# Suppressor overshoot during competitive displacement

## Premises and notation

I want the suppressor coverage of a copper cathode after it enters a bath that holds both polyethylene glycol (PEG) as suppressor and an accelerator. I treat a model surface under these premises.

1. The electrode is flat and its area is constant. It is divided into many equal patches, and each patch is vacant, suppressed or accelerated. The fractions are $\theta_v$, $\theta_s$ and $\theta_a$, so
$$\theta_v+\theta_s+\theta_a=1 .$$
2. Suppressor fills a vacant patch at the rate $s>0$ per patch. A suppressed patch loses its suppressor through displacement by accelerator and in no other way.
3. Accelerator takes a vacant patch and a suppressed patch at the same rate $a>0$ per patch. An accelerated patch stays accelerated.
4. Patches do not influence one another, and $s$ and $a$ are constant in time. I write $s=k_s c_s$ and $a=k_a c_a$, where $c_s$ and $c_a$ are the concentrations next to the surface, held constant, and $k_s$ and $k_a$ are uptake constants.
5. At $t=0$ every patch is vacant: $\theta_v=1$, $\theta_s=\theta_a=0$.

By "overshoot" I mean that $\theta_s$ rises above its own final value and then returns to it. The ratio of the two rates is $r=s/a$.

## Rate equations

A vacant patch can be lost in two ways, a suppressed patch is gained in one way and lost in one way, and an accelerated patch is gained from both other states. Counting these events gives

$$\frac{d\theta_v}{dt}=-(s+a)\,\theta_v,$$
$$\frac{d\theta_s}{dt}=s\,\theta_v-a\,\theta_s,$$
$$\frac{d\theta_a}{dt}=a\,(\theta_v+\theta_s).$$

The right-hand sides add to zero, so the sum of the fractions stays at one, as premise 1 demands.

## Solving for the coverages

The first equation contains $\theta_v$ alone. With $\theta_v(0)=1$ its solution is

$$\theta_v(t)=e^{-(s+a)t}.$$

For the suppressor I move the loss term to the left and multiply by $e^{at}$:

$$\frac{d}{dt}\left(e^{at}\theta_s\right)=e^{at}\left(\frac{d\theta_s}{dt}+a\theta_s\right)=s\,e^{at}e^{-(s+a)t}=s\,e^{-st}.$$

I integrate from $0$ to $t$. The lower limit contributes nothing on the left because $\theta_s(0)=0$:

$$e^{at}\theta_s(t)=\int_0^t s\,e^{-sx}\,dx=1-e^{-st}.$$

Hence

$$\boxed{\theta_s(t)=e^{-at}\left(1-e^{-st}\right)}$$

The accelerator coverage follows from the sum rule:

$$\theta_a=1-\theta_v-\theta_s=1-e^{-at}.$$

The suppressor rate has dropped out of $\theta_a$. This is a consequence of premise 3: accelerator cannot tell a vacant patch from a suppressed one, so prior suppression neither delays nor speeds its uptake.

The product form of $\theta_s$ can be read directly. I give each patch two independent Poisson clocks, one for suppressor arrivals at rate $s$ and one for accelerator arrivals at rate $a$, and let suppressor arrivals at occupied patches have no effect. A patch is suppressed at time $t$ if no accelerator has arrived, with probability $e^{-at}$, and at least one suppressor has arrived, with probability $1-e^{-st}$. Independence multiplies the two probabilities and returns the boxed result.

## The maximum

I differentiate the difference of exponentials $\theta_s=e^{-at}-e^{-(s+a)t}$ and take out a positive factor:

$$\frac{d\theta_s}{dt}=-a e^{-at}+(s+a)e^{-(s+a)t}
=a\,e^{-(s+a)t}\left[1+\frac{s}{a}-e^{st}\right].$$

The sign is that of the bracket. At $t=0$ the bracket equals $s/a>0$. It decreases strictly with time and tends to $-\infty$. It therefore changes sign once, from positive to negative, and the coverage has a single maximum over all $t\ge 0$. Setting the bracket to zero gives

$$\boxed{t^*=\frac{1}{s}\ln\!\left(1+\frac{s}{a}\right)}$$

As $t\to\infty$, $\theta_s\to0$. The whole peak height is thus overshoot above the final value.

For the height I use $e^{-st^*}=1/(1+r)$ and $e^{-at^*}=(1+r)^{-1/r}$:

$$\theta_s^*=(1+r)^{-1/r}\left(1-\frac{1}{1+r}\right)=r\,(1+r)^{-(1+1/r)}.$$

The other two fractions at the same instant are

$$\theta_v^*=(1+r)^{-(1+1/r)},\qquad \theta_a^*=1-(1+r)^{-1/r}.$$

Their ratio $\theta_s^*/\theta_v^*=r$ restates the balance $s\theta_v=a\theta_s$: at the peak, as many patches become suppressed per unit time as are displaced.

For equal rates, $r=1$, these expressions give $t^*=\ln 2/a$ and $\theta_s^*=\theta_v^*=1/4$, with $\theta_a^*=1/2$. Half the surface is already accelerated when suppression peaks.

## How the peak moves with the two rates

**Time.** The peak time can be written as an integral,

$$t^*=\int_0^1\frac{dy}{a+s\,y},$$

since the antiderivative is $\ln(a+sy)/s$. The integrand falls when $a$ is raised at fixed $s$, and for $y>0$ it also falls when $s$ is raised at fixed $a$. Faster uptake of either additive therefore makes the peak earlier. The integrand lies between its end values, so

$$\frac{1}{s+a}<t^*<\frac{1}{a}.$$

**Height.** The height depends on $r$ alone. From

$$\ln\theta_s^*=\ln r-\left(1+\frac1r\right)\ln(1+r)$$

I obtain

$$\frac{d\ln\theta_s^*}{dr}=\frac1r+\frac{\ln(1+r)}{r^2}-\frac{1+1/r}{1+r}=\frac{\ln(1+r)}{r^2}>0,$$

because the last fraction equals $1/r$ and cancels the first term. More suppressor raises the peak; more accelerator lowers it.

**Limits.** For $r\to0$, $at^*\to1$ and $\theta_s^*/r\to1/e$: the height vanishes in proportion to the suppressor rate. For $r\to\infty$, $\theta_s^*\to1$: the suppressor covers the surface before displacement sets in.

**Dilution.** With $k_s$ and $k_a$ fixed, dividing both concentrations by a factor $\lambda$ divides both rates by $\lambda$. Then $r$ and the height are unchanged, while $t^*$ is multiplied by $\lambda$. Diluting PEG alone lowers $s$ at fixed $a$, so the peak becomes both later and lower.

## The decline and the total suppression

The second derivative is

$$\frac{d^2\theta_s}{dt^2}=a^2e^{-at}-(s+a)^2e^{-(s+a)t}
=a^2e^{-(s+a)t}\left[e^{st}-(1+r)^2\right].$$

It changes from negative to positive at $e^{st}=(1+r)^2$, which is $t=2t^*$. The slope $d\theta_s/dt$ is smallest there, so suppressor coverage declines fastest at twice the peak time.

The time integral of the coverage is

$$\int_0^\infty\theta_s\,dt=\frac1a-\frac{1}{s+a}=\frac{s}{s+a}\cdot\frac1a .$$

The first factor is the probability that suppressor reaches a vacant patch before accelerator does. The second is the mean time that a suppressed patch then waits for displacement.

## What equal displacement rates contribute

To see where premise 3 enters, I let accelerator take suppressed patches at a different rate $b>0$, while vacant patches are still taken at $a$. The vacant fraction is unchanged, and the suppressor equation becomes

$$\frac{d\theta_s}{dt}=s\,e^{-(s+a)t}-b\,\theta_s .$$

The integrating factor is now $e^{bt}$. For $b\ne s+a$ the same integration gives

$$\theta_s=\frac{s}{s+a-b}\left[e^{-bt}-e^{-(s+a)t}\right].$$

Setting the derivative to zero requires $b\,e^{-bt}=(s+a)e^{-(s+a)t}$, hence

$$t_b^*=\frac{\ln[(s+a)/b]}{s+a-b}=\int_0^1\frac{dy}{b(1-y)+(s+a)y}.$$

For $b=a$ the prefactor becomes one and both boxed results return. The integrand falls with $b$ for $y<1$, so suppressed patches that resist displacement, $b<a$, delay the peak relative to $t^*$.

## Coverage peak and current minimum

The coverage maximum and the minimum of the deposition current are different events in general. I add a premise: at fixed electrode potential, vacant, suppressed and accelerated patches carry constant cathodic current densities of magnitudes $j_v$, $j_s$ and $j_a$, with $j_v>j_s$ and $j_a>j_s$. I return to equal displacement rates. With $p=j_v-j_s$ and $q=j_a-j_s$, the area average is

$$j(t)=j_s+p\,\theta_v+q\,\theta_a=j_s+p\,e^{-(s+a)t}+q\left(1-e^{-at}\right).$$

Its derivative is

$$\frac{dj}{dt}=a\,e^{-(s+a)t}\left[q\,e^{st}-(1+r)p\right].$$

The bracket increases with time. If $(1+r)p>q$, it starts negative and the current has one minimum, at

$$t_j=\frac1s\ln\!\left[(1+r)\frac pq\right]=t^*+\frac1s\ln\frac{j_v-j_s}{j_a-j_s}.$$

If $(1+r)p\le q$, the current rises for all $t>0$, although $\theta_s$ still passes through its maximum. The two times coincide if and only if $j_v=j_a$. When accelerated patches carry more current than vacant ones, the current minimum comes before the coverage peak. Reading $t^*$ from a current trace therefore needs the correction term.

## Numerical illustration: a dilute PEG bath

I take a model bath with a PEG concentration of 0.01 mol/m³ and an accelerator concentration of 0.02 mol/m³ next to the surface. The uptake constants are assumed: $k_s=$ 5 m³/(mol s) for PEG and $k_a=$ 2 m³/(mol s) for the accelerator. The results below belong to this model.

The rates are

- $s=k_sc_s=$ 0.0500 s⁻¹,
- $a=k_ac_a=$ 0.0400 s⁻¹,
- $r=s/a=$ 1.25.

The ratio lies between one half and two, so the uptake rates are comparable. The peak time is

$$t^*=\frac{\ln(1+r)}{s},$$

which evaluates to 16.2 s. The peak suppressor coverage is $\theta_s^*=$ 0.290. The coverages at multiples of the peak time are:

| Time | $t$ (s) | $\theta_v$ | $\theta_s$ | $\theta_a$ |
|---|---|---|---|---|
| start | 0 | 1 | 0 | 0 |
| $t^*/2$ | 8.11 | 0.482 | 0.241 | 0.277 |
| $t^*$ | 16.2 | 0.232 | 0.290 | 0.477 |
| $2t^*$ | 32.4 | 0.0540 | 0.219 | 0.727 |
| $4t^*$ | 64.9 | 0.00291 | 0.0717 | 0.925 |

Halving both concentrations moves the peak to 32.4 s and leaves its height at 0.290. Halving the PEG concentration alone moves it to 19.4 s and lowers it to 0.177. In this model bath, the peak height thus reports the ratio of the uptake rates, and the peak time then fixes their absolute scale.

Suppressor coverage $\theta_s$ is plotted against time for the model bath with 0.01 mol/m³ PEG and 0.02 mol/m³ accelerator, for both concentrations halved, and for the PEG concentration alone halved, with $k_s$ and $k_a$ held fixed. Halving both stretches the curve in time and keeps its peak height, whereas halving PEG alone makes the peak lower and slightly later.

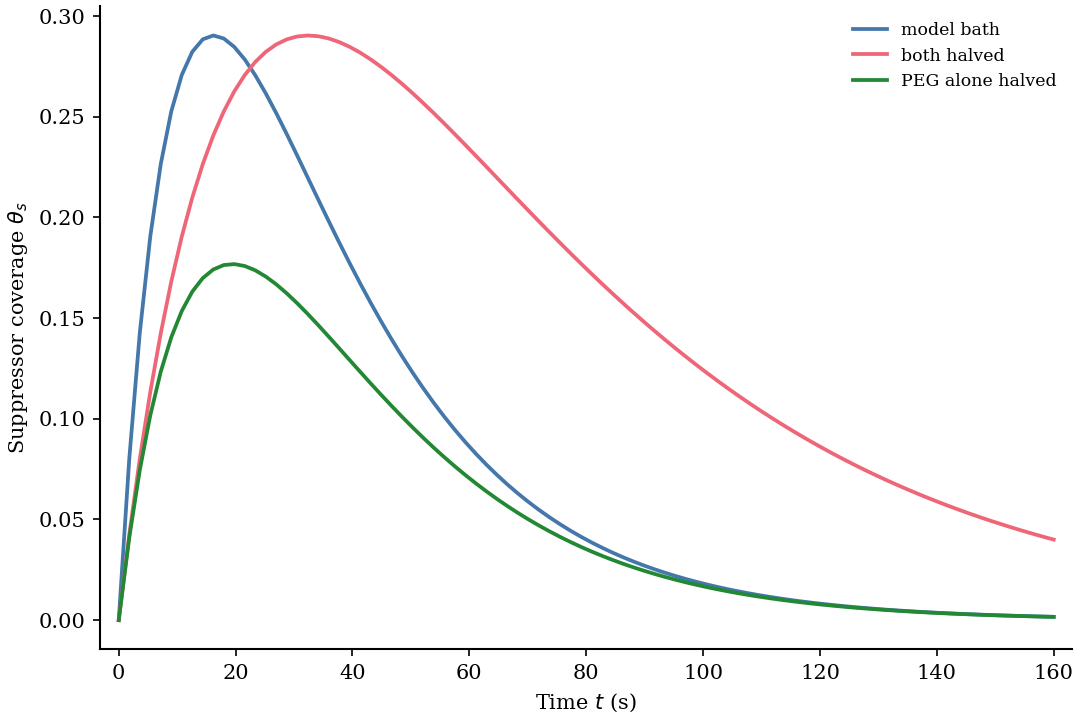

